# Response of the focusing energy of a close-packed gold row

**Question.** An implanted ion sets an atom moving almost along a close-packed $\langle110\rangle$ row of fcc gold. Each atom strikes the next, and below a focusing energy $E_f$ the successive directions converge on the row. Predict the sign and size of the change in $E_f$ when one thing is altered at a time: the atomic mass, the strength of the repulsion, its range, the pressure, the temperature, a tension along the row, or the choice of row.

## The threshold

**Student:** Hard spheres follow the same paths at any speed. Why should there be a threshold energy at all?

**Lecturer:** Because our diameter depends on energy. Take classical atoms of equal mass $M$, at rest on a straight, isolated row of spacing $D$. They collide elastically, one pair at a time, and repel with the Born–Mayer potential

$$V(r)=A\,e^{-r/a}.$$

The reduced mass is $M/2$, so a striker of kinetic energy $E$ brings $E/2$ into the relative motion. Head-on, the pair comes closest where $V=E/2$. We replace the atoms by hard spheres with that distance as their diameter,

$$R=a\ln\frac{A}{E/2},$$

and use the same $R$ for off-centre collisions. The spheres must not overlap at rest, so we require $R<D$, or $E/2>Ae^{-D/a}$.

**Student:** How does the diameter control the angles?

**Lecturer:** Let atom $n$ leave its site at an angle $\theta_n$ to the row. At contact its centre is a distance $R$ from the next site. Atom $n+1$ leaves along the line of centres, at an angle $\theta_{n+1}$ on the other side of the axis. The two sites and the striker's centre form a triangle with these angles at the sites, and the sine rule gives

$$\sin(\theta_n+\theta_{n+1})=\frac{D}{R}\sin\theta_n .$$

The energy passed on is $E\cos^2(\theta_n+\theta_{n+1})$. To first order in the angles, $E$ and $R$ therefore stay constant along the row, and

$$\theta_{n+1}=\Lambda\theta_n,\qquad \Lambda=\frac{D}{R}-1 .$$

Small angles shrink if $\Lambda<1$, that is, if $R>D/2$. Since $R$ falls as $E$ rises, focusing requires

$$\boxed{E<E_f=2\cdot V(D/2)=2\cdot A\,e^{-s},\qquad s=\frac{D}{2a}.}$$

**Student:** And in a focused sequence, does each atom replace its neighbour?

**Lecturer:** Call it a replacement when the striker halts nearer the next site than its own. Head-on, it stops after travelling $D-R$, which exceeds $D/2$ when $E>E_f$. In this hard-sphere model, $E_f$ thus separates focused transport of energy from a replacement sequence whose angles grow.

For numbers, take a model row with the assumed parameters $D$ = 0.29 nm, $A$ = 200 keV and $a$ = 0.02 nm. Then $s$ = 7.25 and $E_f$ = 284 eV, and the no-overlap condition is $E$ > 0.20 eV. At 200 eV each collision multiplies the angle by 0.908; at 400 eV it multiplies it by 1.10. All thresholds and their changes below belong to this model. Compiled data for gold serve to convert a load or a temperature rise into a strain.

**Student:** Can I predict a sign without calculating?

**Lecturer:** Ask whether the change raises or lowers the repulsion at half the spacing, because $E_f$ is twice that repulsion. For the size, take the logarithmic differential:

$$\delta\ln E_f=\delta\ln A+s\,\delta\ln a-s\,\delta\ln D .$$

A fractional change in strength passes straight through. A fractional change in either length is amplified by $s$.

## Changing the mass

**Student:** Make every atom a heavier isotope. At the same energy the striker has more momentum. Shouldn't it hold its direction better?

**Lecturer:** Its target is heavier by the same factor. The relative motion still receives $E/2$, so with the same potential $R$ is the same, and the triangle contains no mass. The speed at a given energy falls as $M^{-1/2}$, but $E_f$ does not change.

## Changing the strength

**Student:** Then increase $A$. Shouldn't a stronger repulsion scatter atoms out of the row and lower the threshold?

**Lecturer:** It makes the spheres larger at each energy. Contact comes sooner, so the striker has drifted less far from the axis, and the line of centres is longer. Both effects reduce the outgoing angle, which is the sideways drift $(D-R)\theta_n$ divided by $R$. The threshold must rise.

By the formula it rises in proportion to $A$. An increase of 10% takes $E_f$ to 312 eV.

## Changing the range

**Student:** By that argument a longer range raises the threshold too.

**Lecturer:** At fixed $A$ it does, since $V$ rises at every positive distance. Lengthen $a$ by a fraction $f$ of 5%. The first-order estimate $sf$ is +36%, and the full formula,

$$\frac{E_f'}{E_f}=\exp\frac{sf}{1+f},$$

gives +41.2%. A prime marks the value after the change.

**Student:** But a longer range also means a softer wall, and the striker should penetrate a softer wall more deeply. Doesn't that give the opposite sign?

**Lecturer:** It can, if you hold something else fixed. Suppose the potential keeps its value at a distance $r_0$. A longer range flattens the curve about that point, raising it outside $r_0$ and lowering it inside. Eliminating $A$,

$$E_f=2\cdot V(r_0)\exp\frac{r_0-D/2}{a},\qquad 
\left.\frac{\partial\ln E_f}{\partial\ln a}\right|_{V(r_0)}=\frac{D/2-r_0}{a}.$$

Fixing $A$ means $r_0=0$, and the sensitivity is $+s$. Fixing the repulsion between resting neighbours means $r_0=D$, and it is $-s$. The same lengthening then multiplies $E_f$ by $\exp[-sf/(1+f)]$, a change of −29.2%. For $r_0=D/2$ nothing changes. A question about the range has no definite sign until it says what is held fixed.

The angle multiplier $\Lambda=D/R-1$ is plotted against the striker's energy at fixed $D$ = 0.29 nm, and each curve crosses $\Lambda=1$ at its own threshold, below which small angles shrink. Raising $A$ by 10% moves the crossing only from 284 eV to 312 eV. Lengthening $a$ by 5% moves it much further, up to 401 eV if $A$ is fixed and down to 201 eV if $V(D)$ is fixed.

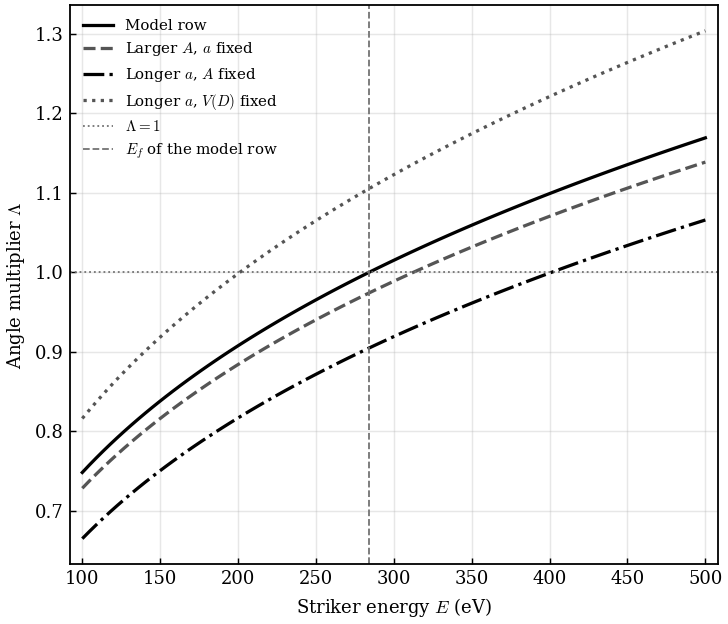

## Applying pressure

**Student:** Now squeeze the crystal. The strain will be small. Can the threshold respond much?

**Lecturer:** Keep $A$ and $a$ fixed from here on, and write $D'=D(1+\varepsilon)$. Compression makes $\varepsilon$ negative. At the old threshold the diameter now exceeds half the spacing, so focusing survives to a higher energy.

For the size, notice that $R$ depends logarithmically on energy: $\delta R=-a\,\delta\ln E$. To follow a change $\varepsilon D/2$ in the half spacing, the threshold must move by $\delta\ln E_f=-s\varepsilon$. Hence

$$\frac{E_f'}{E_f}=e^{-s\varepsilon}.$$

Assume linear elasticity, with the compiled room-temperature constants of gold listed by Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. A hydrostatic pressure $p$ strains all directions of a cubic crystal equally, with

$$\varepsilon=-\frac{p}{C_{11}+2C_{12}}.$$

At 1 GPa the strain is −0.193%, and $E_f$ rises by 1.41%.

## Heating

**Student:** Then heating should lower the threshold, because the row expands.

**Lecturer:** Yes, with $\varepsilon=\alpha\,\Delta T$. The compiled linear expansion coefficient of gold at 293 K is $\alpha$ = 14.2 ppm/K (Kaye and Laby Online, NPL), and we treat it as constant. A rise of 100 K gives a strain of 0.142% and changes $E_f$ by −1.02%. With the elastic constants also held constant, a pressure $(C_{11}+2C_{12})\alpha\,\Delta T$ = 0.736 GPa restores both the spacing and the threshold.

**Student:** You have left the atoms on a perfect line. What if thermal motion has moved them off it?

**Lecturer:** Give them small, frozen sideways offsets $u_n$ in the plane of motion, and use signed angles $\phi_n$. At contact the striker's sideways coordinate is $u_n+(D-R)\phi_n$ and the target's is $u_{n+1}$. Their difference divided by $R$ is the new direction:

$$\phi_{n+1}=-\Lambda\phi_n+\frac{u_{n+1}-u_n}{R}.$$

To first order the offsets add a fresh angle at each collision and leave $\Lambda$ unchanged. Below $E_f$ the contribution of the initial angle still dies away, although the total angle need not. The shift I calculated is the shift of that threshold.

## Pulling along the row

**Student:** Apply a tension $\sigma$ along $\lbrack110\rbrack$. That row lengthens, so its threshold falls. Surely the perpendicular row, $[1\bar10]$, contracts and its threshold rises?

**Lecturer:** Your first prediction holds. For the second, resolve the stress along the cube axes: $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$, with the other components zero. The two normal stresses stretch every direction in the $xy$ plane. The shear stretches the parallel row further but shortens the perpendicular one. On the perpendicular row the two effects compete, so we need their sizes.

With $Q=(C_{11}-C_{12})(C_{11}+2C_{12})$, Hooke's law gives the tensor strains

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac{C_{11}\sigma}{2Q},\qquad
\varepsilon_{zz}=-\frac{C_{12}\sigma}{Q},\qquad
\varepsilon_{xy}=\frac{\sigma}{4C_{44}}.$$

A row along the unit vector $\mathbf n$ has the strain $\sum_{ij}n_in_j\varepsilon_{ij}$. The six close-packed directions split into one parallel, one perpendicular and four oblique ones, such as $\lbrack101\rbrack$:

$$\varepsilon_\parallel=\varepsilon_{xx}+\varepsilon_{xy},\qquad
\varepsilon_\perp=\varepsilon_{xx}-\varepsilon_{xy},\qquad
\varepsilon_{\rm obl}=\frac{(C_{11}-2C_{12})\sigma}{4Q}.$$

The perpendicular row lengthens if $2C_{11}C_{44}/Q>1$. The compiled constants give 1.06 for this ratio, so the stretching narrowly wins and that threshold falls too. The oblique rows contract, because $2C_{12}>C_{11}$, and their thresholds rise.

For $\sigma$ = 200 MPa, $E_f$ changes by −1.76% on the parallel row, −0.050% on the perpendicular row and +0.32% on each oblique row.

**Student:** Four rise and two fall. Do they cancel?

**Lecturer:** No. The mean of the six strains is

$$\frac{\varepsilon_\parallel+\varepsilon_\perp+4\varepsilon_{\rm obl}}{6}=\frac{\sigma}{3(C_{11}+2C_{12})},$$

which is positive. The geometric mean of the six thresholds therefore falls, by 0.093%, as it would under a hydrostatic pressure of $-\sigma/3$.

## Choosing another row

**Student:** A $\langle100\rangle$ row has spacing $\sqrt2\,D$. Can I just insert that?

**Lecturer:** For an isolated row, yes. The wider spacing lowers the threshold by the factor $e^{-(\sqrt2-1)s}$, to 14.1 eV. In the crystal we must also check that the striker has a free path.

Let $L$ be the spacing of either row. In both cases four atoms are nearest neighbours of both striker and target. They lie in the midplane at a distance $\rho$ from the axis, with $\rho^2+L^2/4=D^2$. In the focusing range $R>L/2$, a striker on the axis stops short of that plane, so it is closest to these atoms when it reaches its target. Its squared distance from each is then

$$(R-L/2)^2+\rho^2=R^2-RL+D^2 .$$

It clears them if this exceeds $R^2$, that is, if $R<D^2/L$.

For $\langle110\rangle$, $L=D$ and the condition is $R<D$, which we have already imposed. For $\langle100\rangle$, $L=\sqrt2\,D$ and it becomes $R<L/2$, which excludes the whole focusing range. Within the hard-sphere model, the $\langle100\rangle$ value describes an isolated row and cannot be carried over to the crystal.

## The changes side by side

**Student:** How do the quick estimates compare with the full formula for the close-packed rows?

**Lecturer:** Each line starts from $E_f$ = 284.1 eV. The estimate is the logarithmic differential, and the last two columns use the exponential.

| Change | First-order estimate (%) | Full change (%) | New $E_f$ (eV) |
|---|---|---|---|
| Heavier isotope throughout | 0 | 0 | 284.1 |
| $A$ up 10% | +10 | +10 | 312.5 |
| $a$ up 5%, $A$ fixed | +36 | +41.2 | 401.2 |
| $a$ up 5%, $V(D)$ fixed | −36 | −29.2 | 201.1 |
| Pressure of 1 GPa | +1.40 | +1.41 | 288.1 |
| Heating by 100 K | −1.03 | −1.02 | 281.2 |
| Tension of 200 MPa, parallel row | −1.78 | −1.76 | 279.1 |
| Same tension, perpendicular row | −0.050 | −0.050 | 283.9 |
| Same tension, oblique rows | +0.32 | +0.32 | 285.0 |